# Log-slope bound for photosensitised acid amplification

**Student:** The flood exposure multiplies the acid gradient at a line edge by a factor greater than one. A steeper gradient is a sharper edge, so the log-slope must rise too.

**Lecturer:** The first sentence is right, and the second doesn't follow. The log-slope is the gradient divided by the acid concentration, and the flood raises both. Let me fix the model first.

Let $h(x)$ be the net acid concentration after the patterned first exposure and its neutralisation. We work at a point where $h>0$ and point the $x$ axis towards more acid, so $h'=dh/dx>0$. These are the premises:

- The sensitiser concentration is $s=\kappa h$, with $\kappa$ the same everywhere.
- The photoacid generator, or PAG, has uniform concentration $P$ when the flood begins.
- The flood intensity $I(t)$ is uniform in space. It decomposes PAG through the sensitiser alone, and each decomposed PAG gives one acid.
- The flood neither consumes sensitiser nor creates more of it. Nothing diffuses, and no acid is lost during the flood.

With $p$ the remaining PAG and $k$ a rate coefficient, the flood obeys

$$\frac{dp}{dt}=-kI(t)\,\kappa h\,p .$$

Define the accumulated flood variable $\beta(t)=k\kappa\int_0^t I\,dt'$, and call its final value $b$. Then

$$\frac{dp}{d\beta}=-hp,\qquad p=P e^{-\beta h}.$$

Concentrations are numbers per volume, so $b$ is a volume and $u=bh$ is a pure number.

**Student:** And the claim?

**Lecturer:** Write $H$ for the total acid after the flood, and $L_h=h'/h$ and $L_H=H'/H$ for the two log-slopes. The claim has three parts:

$$\frac{H'}{h'}=1+Pb\,e^{-bh},\qquad L_H\le L_h,$$

and a later uniform subtraction of acid, of amount $q$, lifts the log-slope above $L_h$ exactly when

$$q>q_*=P\left[1-(1+u)e^{-u}\right],\qquad q<H .$$

The condition $q<H$ says that some acid survives at the point considered.

## First derivation: differentiate the finished acid profile

**Student:** Start with the gradient. I want to see where the factor comes from.

**Lecturer:** The flood acid is the PAG that has gone:

$$A=P-Pe^{-bh}=P\left(1-e^{-bh}\right),\qquad H=h+P\left(1-e^{-bh}\right).$$

Both $P$ and $b$ are uniform, so $x$ enters through $h$. The chain rule gives

$$H'=G\,h',\qquad G=1+Pb\,e^{-bh}.$$

For $P>0$ and $b>0$ we have $G>1$. That is your steeper gradient.

**Student:** So far you're agreeing with me.

**Lecturer:** Now divide by the acid that is there:

$$\frac{L_H}{L_h}=\frac{hG}{H}=\frac{h+P\,u\,e^{-u}}{h+P\left(1-e^{-u}\right)} .$$

The numerator and denominator share the term $h$. The comparison is therefore between $ue^{-u}$ and $1-e^{-u}$.

**Student:** For small $u$ both are about $u$. You can't decide it by expanding to first order.

**Lecturer:** Correct, so we use an inequality that holds for every $u\ge0$. The function $e^u-1-u$ vanishes at $u=0$ and has derivative $e^u-1\ge0$. Hence $e^u\ge1+u$. Multiply by $e^{-u}$ and rearrange:

$$1\ge(1+u)e^{-u}\quad\Longrightarrow\quad u e^{-u}\le 1-e^{-u}.$$

The numerator cannot exceed the denominator, so $L_H\le L_h$. For $u>0$ the inequality is strict. With $P>0$ the flood then lowers the log-slope.

**Student:** Suppose I add a quencher afterwards. Surely that changes the answer.

**Lecturer:** It depends on how the quencher acts. Suppose first that it removes the same fraction everywhere, leaving $fH$ with $f$ uniform and positive. Then

$$\frac{(fH)'}{fH}=\frac{H'}{H},$$

and nothing has been gained. Now suppose that it neutralises the same amount $q$ everywhere near the edge, leaving $K=H-q>0$. The gradient stays at $Gh'$ while the denominator shrinks:

$$L_K=\frac{Gh'}{H-q}.$$

The condition $L_K>L_h$ is $hG>H-q$, or

$$q>H-hG=P\left(1-e^{-u}\right)-Pu e^{-u}=q_* .$$

**Student:** Could $q_*$ be so large that no acid is left?

**Lecturer:** No. The equation $H-q_*=hG$ has a positive right-hand side. The range $q_*<q<H$ is therefore never empty.

## Second derivation: add up the flood in slices

**Student:** That proof rests on an inequality about exponentials. I can follow each line and still not see why the log-slope falls. Is there an argument that doesn't use the finished formula for $H$?

**Lecturer:** Yes. Follow the flood as it happens. Between $\beta$ and $\beta+d\beta$ it makes a slice of acid $a_\beta\,d\beta$, where the rate law gives

$$a_\beta=h\,p .$$

The log-slope of a product is the sum of the log-slopes. The sensitiser contributes $h'/h$. The PAG contributes $p'/p$, and $\ln p=\ln P-\beta h$ makes this $-\beta h'$. So

$$\frac{a_\beta'}{a_\beta}=\frac{h'}{h}-\beta h'=(1-\beta h)\,L_h .$$

**Student:** The first slice has the same log-slope as $h$, and later ones have less?

**Lecturer:** Yes. At $\beta=0$ the PAG is uniform and the new acid copies the relative shape of the sensitiser. From then on the PAG is more depleted where $h$ is larger, which works against the sensitiser's slope.

Now add the slices to the first-exposure acid. For each contribution, the gradient is its amount times its log-slope. Therefore

$$\frac{L_H}{L_h}=\frac{h\cdot1+\displaystyle\int_0^b a_\beta\,(1-\beta h)\,d\beta}{h+\displaystyle\int_0^b a_\beta\,d\beta}.$$

This is a weighted average. The weights are amounts of acid, all positive. The averaged quantities are 1 for the first-exposure acid and $1-\beta h\le1$ for each slice. An average cannot exceed its largest member, so $L_H\le L_h$.

**Student:** What if $\beta h$ exceeds 1? Then a slice has a negative log-slope.

**Lecturer:** Such a slice makes more acid on the side where $h$ is smaller. It still lies below 1 in the average, so the bound stands.

**Student:** You haven't recovered the gradient factor.

**Lecturer:** Sum the slice gradients. Since $a_\beta=Phe^{-\beta h}$ and $hL_h=h'$,

$$\frac{H'}{h'}=1+P\int_0^b(1-\beta h)e^{-\beta h}\,d\beta .$$

The integrand is the derivative of $\beta e^{-\beta h}$ with respect to $\beta$. The integral is $b\,e^{-bh}$, and the factor is $1+Pb\,e^{-bh}$.

**Student:** And quenching? You can't have a slice of negative acid.

**Lecturer:** In the bookkeeping you can. Give each contribution a shortfall: its amount times one minus its log-slope relative to $L_h$. Amounts add and gradients add, so shortfalls add as well.

The first-exposure acid has no shortfall. A flood slice has shortfall $a_\beta\,\beta h\,d\beta$. A uniform subtraction has amount $-q$ and zero gradient, so its shortfall is $-q$. For the remaining acid $K=H-q$ the sum reads

$$K\left(1-\frac{L_K}{L_h}\right)=\int_0^b a_\beta\,\beta h\,d\beta-q .$$

Substitute $v=\beta h$, which turns $a_\beta\,d\beta$ into $Pe^{-v}dv$:

$$\int_0^b a_\beta\,\beta h\,d\beta=P\int_0^u v e^{-v}\,dv=P\left[1-(1+u)e^{-u}\right]=q_* .$$

As $K>0$, the log-slope exceeds $L_h$ exactly when $q>q_*$. The threshold is the total shortfall that the flood has built up.

## The weak flood

**Student:** Take a weak flood, $bh=$ 0.1. How much log-slope do I lose? I suppose it depends on how much PAG there is.

**Lecturer:** It does, but the loss has a ceiling that doesn't. Set $q=0$ in the shortfall equation:

$$1-\frac{L_H}{L_h}=\frac{P}{H}\int_0^u v e^{-v}\,dv .$$

The weight $e^{-v}$ decreases, so it favours the lower half of the interval. To prove this, pair the points $u/2+w$ and $u/2-w$:

$$\int_0^u\left(v-\frac u2\right)e^{-v}dv=\int_0^{u/2}w\left(e^{-u/2-w}-e^{-u/2+w}\right)dw<0 .$$

Thus $\int_0^u v e^{-v}dv<\frac u2\left(1-e^{-u}\right)$, and

$$1-\frac{L_H}{L_h}<\frac u2\,\frac{A}{H}<\frac u2 .$$

At $bh=$ 0.1 the ratio $L_H/L_h$ lies between 0.950 and 1 for every positive $P$.

**Student:** Put concentrations in. I'd like to see the gradient rise while the log-slope falls.

**Lecturer:** Take a model resist with these assumed values at the edge: $h=$ 0.02 nm$^{-3}$, $P=$ 0.2 nm$^{-3}$ and $L_h=$ 0.05 nm$^{-1}$. The flood condition fixes $b=u/h=$ 5 nm$^3$. The formulas then give:

| Quantity | Value |
|---|---|
| Total acid $H$ | 0.0390 nm$^{-3}$ |
| Gradient factor $G$ | 1.90 |
| Acid factor $H/h$ | 1.95 |
| Log-slope ratio $L_H/L_h$ | 0.976 |
| Log-slope $L_H$ | 0.0488 nm$^{-1}$ |
| Threshold $q_*$ | 9.36 × 10⁻⁴ nm$^{-3}$ |

The gradient grows by the factor $G$, but the acid grows by a slightly larger factor. The log-slope falls a little.

Dividing the gradient factor $G$ by the acid factor $H/h$ gives the log-slope ratio $L_H/L_h$, and the plot shows all three against $u=bh$, with $h=$ 0.02 nm$^{-3}$ and $P=$ 0.2 nm$^{-3}$ held fixed. For every $u>0$ the acid curve lies above the gradient curve, so the log-slope ratio stays below 1, even where the gradient is still rising.

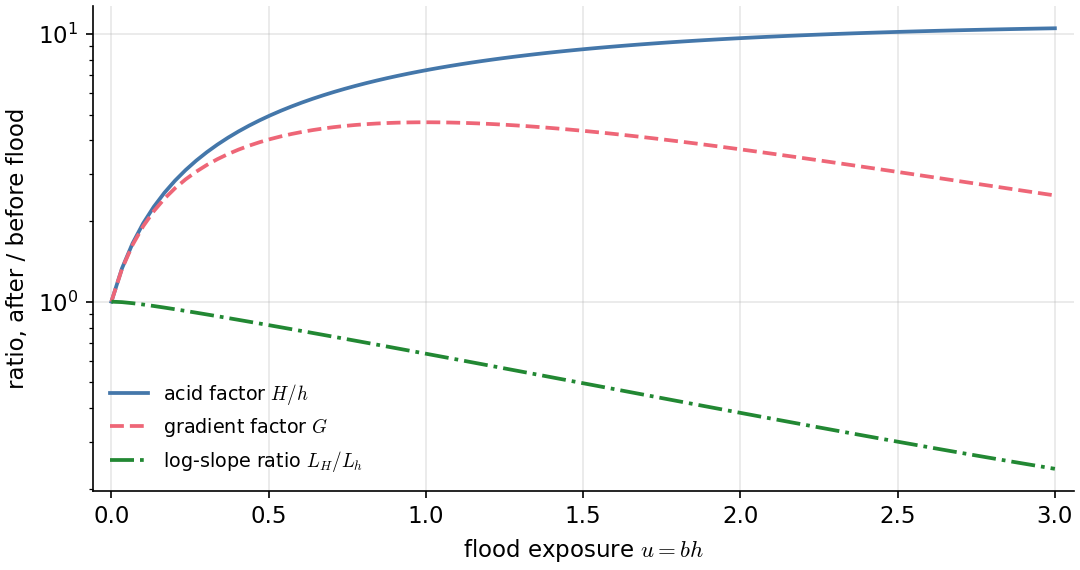

**Student:** Then I subtract more than $q_*$ and win.

**Lecturer:** You win against the original $h$. With an assumed later subtraction $q=$ 0.005 nm$^{-3}$, which is above the threshold, the log-slope becomes 0.0560 nm$^{-1}$. That is greater than $L_h$.

**Student:** You sound as if there's a catch.

**Lecturer:** The comparison was between a quenched profile and an unquenched one. Subtract the same $q$ from $h$ without any flood, with $q<h$. The log-slope is then $h'/(h-q)$, and in the model it is 0.0667 nm$^{-1}$, which is higher still.

**Student:** Is that an accident of your numbers?

**Lecturer:** No. The flooded profile has the smaller log-slope if

$$\frac{G}{H-q}<\frac{1}{h-q},\qquad\text{that is,}\qquad (G-1)(h-q)<A .$$

We have $(G-1)h=Pue^{-u}<A$ for $u>0$ and $P>0$. Subtracting the positive quantity $(G-1)q$ from the left side makes it smaller still. So the inequality holds for every $q$ with $0<q<h$.

**Student:** Then what has the flood bought me?

**Lecturer:** Acid to subtract from. For $h\le q<H$ the unflooded profile has no net acid left at that point, while the flooded one does. The flood supplies gradient and acid together, and the later subtraction converts that supply into log-slope.

## What each route assumes

**Student:** Both routes began with the same rate law. Are they really different?

**Lecturer:** They share the physical premises listed at the start, and they share the assumption that the later subtraction is uniform. They differ in what they use after that.

**The first route** needs the final conversion as a function of $h$, and a differentiable $h(x)$. It doesn't need the history of the flood. Its inequality is a case of a wider one. Let the flood acid be any differentiable, non-negative, concave function $f(h)$ with $f(0)=0$. The tangent at $h$ lies on or above the curve, and at the origin this says

$$0=f(0)\le f(h)-h f'(h).$$

So $hf'(h)\le f(h)$, and the log-slope bound follows for that $f$ as well.

**The second route** needs the rate law at each stage of the flood, with $h$ fixed throughout. It also differentiates under the integral over $\beta$, which is allowed here because the interval is finite and the integrand is smooth in $h$. It doesn't need the integrated flood acid or the inequality $e^u\ge1+u$ to prove the bound. It needs positive amounts, and no slice with a log-slope above $L_h$.

**Student:** What if the sensitiser bleaches during the flood? You assumed that it doesn't.

**Lecturer:** If it bleaches by the same fraction everywhere, write $s=\kappa h\,g(t)$ with $g$ uniform and positive. The factor $g$ goes into the definition of $\beta$:

$$\beta(t)=k\kappa\int_0^t I g\,dt' .$$

Every later line is unchanged, with $b$ the new final value.

**Student:** And if the first exposure has already used some PAG, so that $P$ isn't uniform?

**Lecturer:** Let the PAG at the start of the flood be a differentiable function $P(h)$ that does not increase with $h$. The gradient factor gains one term:

$$\frac{H'}{h'}=1+P(h)\,b\,e^{-bh}+\frac{dP}{dh}\left(1-e^{-bh}\right).$$

The new term is zero or negative, while $H$ at that point is set by the local value of $P$. The log-slope is therefore no greater than for uniform PAG of that value, and $L_H\le L_h$ still holds. The gradient factor quoted for uniform $P$ does not carry over unless $dP/dh=0$ there.

**Student:** So a steeper acid profile isn't enough. I have to ask how much acid came with the steepness.

**Lecturer:** Yes, and the flood brings at least as large a relative increase in acid as in gradient. To raise the log-slope above that of $h$ by a uniform subtraction, you must remove more than $q_*$ and leave some acid behind.